DISSIPATION BOUND AND OPTIMAL QUANTUM PUMPS

Claim. A driven scatterer with scattering matrix S(t) has the energy-shift matrix K = iħ (dS/dt) S†. At zero temperature it sends into channel j a current of magnitude |I_j| = (e/h)|K_jj| and an excess energy flux Q_j = (K²)_jj/(2h). Hence

Q_j ≥ (h/2e²) I_j².

Equality holds in all channels if and only if K is diagonal. If K stays diagonal through a whole cycle, each channel receives an integer number of electrons per cycle, zero and negative integers included.

1. PREMISES AND CONVENTIONS

P1. Electrons do not interact. Their charge is −e with e > 0. Each channel has one spin state, one incoming wave and one outgoing wave. The incoming field in channel k is

a_k(t) = h^(−1/2) ∫ dE a_k(E) exp(−iEt/ħ),
{a_k(E), a_l†(E′)} = δ_kl δ(E − E′).

With this normalisation a_k†(t) a_k(t) is the particle flux, in electrons per time. The energy axis extends to −∞, so the Fermi sea has no bottom.

P2. All incoming channels are filled up to the same chemical potential μ, at zero temperature:

⟨a_l†(E′) a_k(E)⟩ = δ_kl δ(E − E′) for E < μ, and 0 for E > μ.

P3. The scatterer acts instantaneously,

b_j(t) = Σ_k S_jk(t) a_k(t),

where b_j is the outgoing field. S(t) is unitary, three times continuously differentiable, and periodic with period T = 1/f.

Signs. J_j is the outgoing minus the incoming particle flux in channel j. The electric current leaving the scatterer is I_j = −e J_j. A dot means d/dt.

Excess energy. Energies of the flux are counted from μ. A large reservoir at zero temperature needs the energy μ ΔN to hold ΔN more electrons in its ground state. What arrives beyond μ ΔN is dissipated when the reservoir relaxes. Its rate in channel j is called Q_j.

2. THE ENERGY-SHIFT MATRIX

Differentiate S S† = 1:

Ṡ S† + S Ṡ† = 0.   (1)

Define

K = iħ Ṡ S†.   (2)

Then K† = −iħ S Ṡ† = iħ Ṡ S† = K by (1), so K is Hermitian. Its diagonal elements are real.

Multiply (2) by S from the right and solve for Ṡ:

Ṡ = −(i/ħ) K S.   (3)

Why "energy shift": send in the wave a(t) = v exp(−iEt/ħ) with a constant vector v. The outgoing wave is b = S a, and

iħ ḃ = iħ Ṡ a + S (iħ ȧ) = K b + E b.

The operator iħ d/dt, which gives E on the incoming wave, gives E + K on the outgoing one.

K does not depend on the choice of incoming basis. For a constant unitary V, the matrix S V has the energy shift iħ Ṡ V V† S† = K. The outgoing basis does matter: it is the basis in which currents are counted.

3. CORRELATION FUNCTION OF THE INCOMING SEA

Flux and energy flux both follow from a two-time correlation function. Put t₁ = t + τ/2 and t₂ = t − τ/2. From P1 and P2,

⟨a_l†(t₂) a_k(t₁)⟩ = δ_kl C(τ),
C(τ) = (1/h) ∫ dE exp(−iEτ/ħ), E from −∞ to μ.

The integral needs a convergence factor exp(η(E − μ)/ħ) with η > 0. Substitute ξ = E − μ:

C(τ) = (1/h) exp(−iμτ/ħ) ∫ dξ exp[(η − iτ)ξ/ħ], ξ from −∞ to 0
= (1/h) exp(−iμτ/ħ) ħ/(η − iτ).

Since 1/(η − iτ) = i/(τ + iη) and ħ/h = 1/(2π),

C(τ) = (i/2π) exp(−iμτ/ħ)/(τ + iη).   (4)

4. EXCESS CORRELATION OF THE OUTGOING SEA

Insert P3:

⟨b_j†(t₂) b_j(t₁)⟩ = Σ_kl S_jl*(t₂) S_jk(t₁) ⟨a_l†(t₂) a_k(t₁)⟩ = C(τ) P_j(τ),
P_j(τ) = [S(t + τ/2) S†(t − τ/2)]_jj.   (5)

The incoming sea in channel j has the correlation C(τ). Subtract it:

D_j(τ) = C(τ) [P_j(τ) − 1].

Unitarity gives P_j(0) = 1, so the bracket vanishes at τ = 0 and cancels the pole of C. Let η → 0 first, at τ ≠ 0:

D_j(τ) = exp(−iμτ/ħ) g_j(τ),
g_j(τ) = (i/2π) [P_j(τ) − 1]/τ.   (6)

The fluxes are then defined by τ → 0 (point splitting).

Particle flux: J_j = lim D_j(τ) = lim g_j(τ).

Energy flux: an occupied energy E contributes to the correlation a term proportional to exp(−iEτ/ħ). The operator iħ ∂/∂τ − μ multiplies this term by E − μ, which is the required weight. Therefore

Q_j = lim (iħ ∂/∂τ − μ) D_j(τ).

On the product (6) the derivative of the exponential gives +μ D_j, which cancels −μ D_j. What remains is

Q_j = lim iħ g_j′(τ).   (7)

5. EXPANSION TO SECOND ORDER

Taylor's theorem, with all matrices on the right taken at time t:

S(t + τ/2) = S + (τ/2) Ṡ + (τ²/8) S̈ + O(τ³),
S†(t − τ/2) = S† − (τ/2) Ṡ† + (τ²/8) S̈† + O(τ³).

Multiply and collect powers.

Order τ: ½(Ṡ S† − S Ṡ†) = Ṡ S† by (1), and Ṡ S† = −iK/ħ by (2).

Order τ²: ⅛(S̈ S† − 2 Ṡ Ṡ† + S S̈†). Differentiating (1) gives S̈ S† + 2 Ṡ Ṡ† + S S̈† = 0, so S̈ S† + S S̈† = −2 Ṡ Ṡ†. The coefficient becomes ⅛(−4 Ṡ Ṡ†) = −½ Ṡ Ṡ†. By (3),

Ṡ Ṡ† = (−i/ħ) K S S† K (i/ħ) = K²/ħ².

Together:

P_j(τ) = 1 − (i/ħ) K_jj τ − (K²)_jj τ²/(2ħ²) + R(τ).   (8)

Since S has three continuous derivatives, R = O(τ³) and R′ = O(τ²). Hence R/τ and its derivative vanish as τ → 0.

Put (8) into (6):

g_j(τ) = K_jj/(2πħ) − i (K²)_jj τ/(4πħ²) + (i/2π) R/τ.

Read off the two limits, with 2πħ = h:

J_j = K_jj/h,   (9)
Q_j = iħ · (−i)(K²)_jj/(4πħ²) = (K²)_jj/(4πħ) = (K²)_jj/(2h).   (10)

From (9), I_j = −(e/h) K_jj.

Check on one channel with constant K > 0. The outgoing sea is filled to μ + K. The extra flux is the integral of dE/h from μ to μ + K, which is K/h. The extra energy flux is the integral of (E − μ) dE/h over the same interval, which is K²/(2h). For K < 0 the missing electrons lie below μ, and the excess energy is again K²/(2h).

6. THE BOUND

K is Hermitian, so

(K²)_jj = Σ_k K_jk K_kj = Σ_k |K_jk|² = K_jj² + Σ_(k≠j) |K_jk|².   (11)

Divide by 2h and use K_jj² = h² I_j²/e²:

Q_j = (h/2e²) I_j² + (1/2h) Σ_(k≠j) |K_jk|².   (12)

The last sum is non-negative. Hence

Q_j ≥ (h/2e²) I_j².   (13)

Equality in channel j holds if and only if K_jk = 0 for every k ≠ j. Equality in every channel holds if and only if K is diagonal. A pump with diagonal K at every instant is called optimal.

The bound refers to each instant and to each channel separately. The off-diagonal elements of K add to the dissipation in (12) and do not enter the current (9).

7. OPTIMAL PUMPS DELIVER INTEGERS

Let K_jk(t) = 0 for all k ≠ j throughout one period. Row j of (3) is then

Ṡ_jk = −(i/ħ) K_jj S_jk for every k.

Each element of the row obeys the same scalar equation. Its solution is

S_jk(t) = exp[−(i/ħ) ∫ K_jj dt′] S_jk(0), t′ from 0 to t.

The row has unit norm, so at least one S_jk(0) differs from zero. Periodicity S_jk(T) = S_jk(0) forces the phase factor over a full period to be 1:

(1/ħ) ∫ K_jj dt = 2π n_j, n_j an integer, t from 0 to T.

By (9) the number of electrons delivered per cycle is

N_j = ∫ J_j dt = (1/h) ∫ K_jj dt = n_j.   (14)

The implication runs one way. An integer N_j does not imply a diagonal K, as the next section shows.

8. A PUMP THAT IS NOT OPTIMAL

Take two channels and the constant matrix

M = σ_z cos θ + σ_x sin θ, M² = 1,

with Pauli matrices σ_x and σ_z. Let

S(t) = cos(Ωt) 1 − i sin(Ωt) M, Ω > 0, T = 2π/Ω.

Since M² = 1, this is exp(−iΩtM). Then Ṡ = −iΩ M S, and (2) gives K = ħΩ M. So K₁₁ = ħΩ cos θ and (K²)₁₁ = (ħΩ)².

Charge per cycle: N₁ = K₁₁ T/h = cos θ, and N₂ = −cos θ.

Excess energy flux: Q₁ = (ħΩ)²/(2h), whereas the right side of (13) is (ħΩ)² cos²θ/(2h). The ratio is 1/cos²θ when cos θ ≠ 0.

For sin θ = 0 the pump is optimal and moves one electron per cycle. For θ = π/3 it moves half an electron per cycle and dissipates four times the bound. For θ = π/2 it moves the integer 0 and still dissipates, so an integer charge is no proof of optimality.

Independent check. M has the eigenvalues +1 and −1, and the corresponding outgoing waves are shifted by +ħΩ and −ħΩ. Channel 1 contains them with the weights (1 + cos θ)/2 and (1 − cos θ)/2. The particle flux is ħΩ/h times the difference of the weights, which is Ω cos θ/(2π). Each shifted sea carries the excess energy flux (ħΩ)²/(2h), and the weights add to 1. Both results agree with (9) and (10).

9. LEAST ENERGY FOR A GIVEN CHARGE

Let q electrons pass through channel j in a time t₀. The Cauchy–Schwarz inequality gives

q² = (∫ J_j dt)² ≤ t₀ ∫ J_j² dt.

Written with J_j, the bound (13) is Q_j ≥ (h/2) J_j². Integrate it over t₀:

∫ Q_j dt ≥ (h/2) ∫ J_j² dt ≥ h q²/(2t₀).   (15)

The first step is an equality if row j of K has no off-diagonal part. The second is an equality if J_j is constant during t₀. An optimal pump therefore meets the instantaneous bound (13) for any time profile of its current, while the least energy per transferred charge also requires a constant current.

10. THE MESOSCOPIC CAPACITOR

Model. A confined region is coupled to a single lead by one spin-polarised channel. Near μ it has one level of energy ε(t) and width Γ. The reflection amplitude at energy μ, with the level held at ε(t), is taken to be

S(t) = [μ − ε(t) − iΓ/2]/[μ − ε(t) + iΓ/2].

This amplitude is used as the matrix S(t) of P3. With x = 2(μ − ε)/Γ,

S = (x − i)/(x + i), |S| = 1.

There is one channel, so K is a number and has no off-diagonal part. By (12) the capacitor meets the bound with equality at every instant:

Q = R I², R = h/(2e²).   (16)

Energy shift. The logarithmic derivative is

Ṡ/S = ẋ [1/(x − i) − 1/(x + i)] = 2i ẋ/(1 + x²).

For one channel S† = 1/S, hence

K = iħ Ṡ/S = −2ħẋ/(1 + x²),
J = −ẋ/[π(1 + x²)] = −(d/dt)(1/π) arctan x.   (17)

Sign check: a falling level has ẋ > 0, so J < 0, and electrons enter the region.

Since x(t) is periodic, (17) integrates to zero over a cycle. The capacitor realises the integer n = 0 of (14).

Harmonic drive. Let

ε(t) = μ − ε₁ sin(ωt), ω = 2πf, x(t) = x₀ sin(ωt), x₀ = 2ε₁/Γ.

Charge per half cycle: while x runs from −x₀ to x₀, the number of electrons taken in is

q = (2/π) arctan x₀.   (18)

The other half cycle returns the same number.

Peak energy shift: |K| = 2ħω x₀ |cos ωt|/(1 + x₀² sin² ωt). At t = 0 the numerator is largest and the denominator smallest. With ħω = hf,

K_max = 2hf x₀, I_max = e K_max/h = 2ef x₀.   (19)

Energy per cycle: insert K into (10) and put ϑ = ωt,

W = ∫ Q dt = (2ħ²ω x₀²/h) L,
L = ∫ cos²ϑ/(1 + x₀² sin²ϑ)² dϑ, ϑ from 0 to 2π.

The integrand has period π, so L is twice the integral from −π/2 to π/2. Substitute u = tan ϑ and let B = 1 + x₀². Then cos²ϑ = 1/(1 + u²), dϑ = du/(1 + u²), and 1 + x₀² sin²ϑ = (1 + Bu²)/(1 + u²). All factors 1 + u² cancel:

L = 2 ∫ du/(1 + Bu²)², u from −∞ to ∞.

With √B u = tan χ this becomes (2/√B) ∫ cos²χ dχ, χ from −π/2 to π/2. The integral is π/2, so L = π/√B. The prefactor is 2ħ²ω x₀²/h = hf x₀²/π, because ħω = hf and 2πħ = h. Hence

W = hf x₀²/√(1 + x₀²).   (20)

Lower limit for the same charge: apply (15) to each half cycle, t₀ = T/2. Each half costs at least hf q², so

W ≥ W_min = 2hf q².   (21)

Equality would need a constant J in each half, with opposite signs in the two halves. For q > 0 such a J jumps, which P3 excludes, so W > W_min.

11. NUMERICAL ILLUSTRATION

The drive frequency is f = 100 MHz. The level width Γ = 0.2 meV and the level amplitude ε₁ = 0.5 meV are assumed parameters of the model capacitor. The temperature is zero, as in P2.

Drive ratio: x₀ = 2ε₁/Γ = 5.00.
Energy quantum: hf = 4.14 × 10⁻⁴ meV.
Electrons moved per half cycle, (18): q = 0.874.
Net number per cycle: 0.
Peak energy shift, (19): K_max = 0.00414 meV, which is 0.0207 of Γ.
Peak current, (19): I_max = 1.60 × 10⁻¹⁰ A.
Resistance in (16): R = h/(2e²) = 1.29 × 10⁴ Ω.
Energy dissipated per cycle, (20): W = 0.00203 meV, or 4.90 hf.
Mean dissipated power: Wf = 3.25 × 10⁻¹⁷ W.
Lower limit for the same charge, (21): W_min = 6.32 × 10⁻⁴ meV.

The reflection amplitude varies with energy on the scale Γ, and the peak energy shift is below one twentieth of Γ for these parameters. At each instant the model capacitor dissipates the minimum that (13) allows for its current. Over the cycle it dissipates 3.21 times W_min, because its harmonic drive does not keep the current constant within each half cycle.

The level amplitude ε₁ is varied in the figure, which shows W from (20) and W_min from (21) in units of hf, with Γ held at 0.2 meV. At large amplitude W keeps growing almost in proportion to ε₁, whereas W_min levels off below 2hf, because the charge q per half cycle cannot exceed one electron.

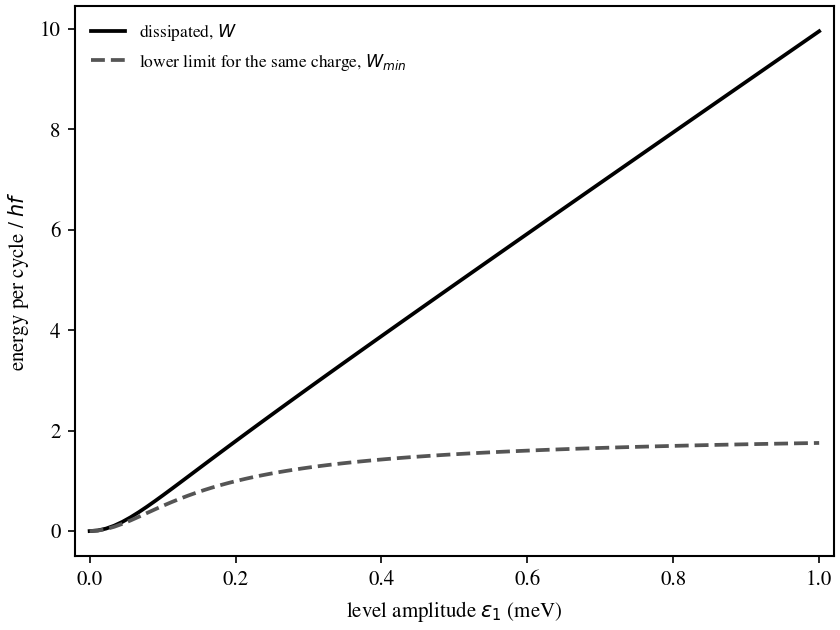

